**Subject: Incidence angle for the 1–8 µm film series**

Hi Noor,

If the mount allows only one angle of incidence for the whole series, I'd fix it at 30°. In panel (b), compare the three curves between 1 and 8 µm, then look at the solid and dashed ones at the thick end.

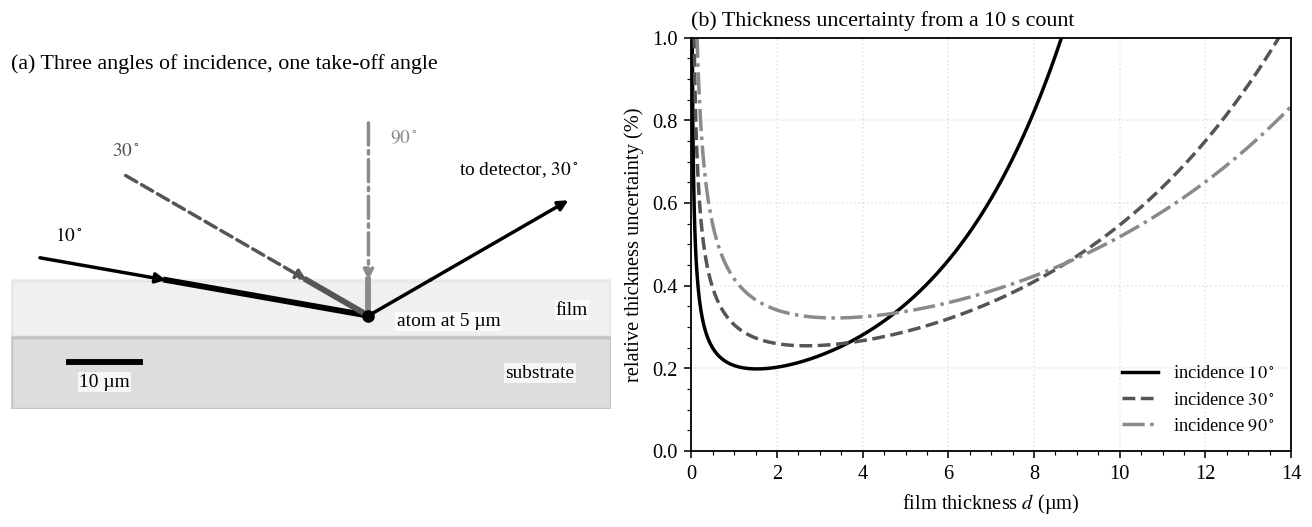

The dashed curve stays below the dash-dotted one over your whole range, so 90° drops out. It pays only for films thicker than the crossing of those two.

The choice against 10° depends on the ends. At 1 µm, 30° needs about twice the counting time to match 10°. At 8 µm the solid curve is twice as high as the dashed one. Since the uncertainty falls as $1/\sqrt{t}$ with counting time $t$, 10° would need four times as long there.

That happens even though 10° gives the higher count rate at 8 µm. Its long way in, drawn thick in panel (a), leaves the deepest layers poorly lit, so extra thickness hardly changes the signal.

If you can change the angle between samples, use 10° up to the solid–dashed crossing and 30° beyond it.

The curves are calculated for a model film, with counting statistics as the only error and the whole beam landing on the film. Please rerun them with your film's density and attenuation coefficients before the mount is machined.

Best,
Tomasz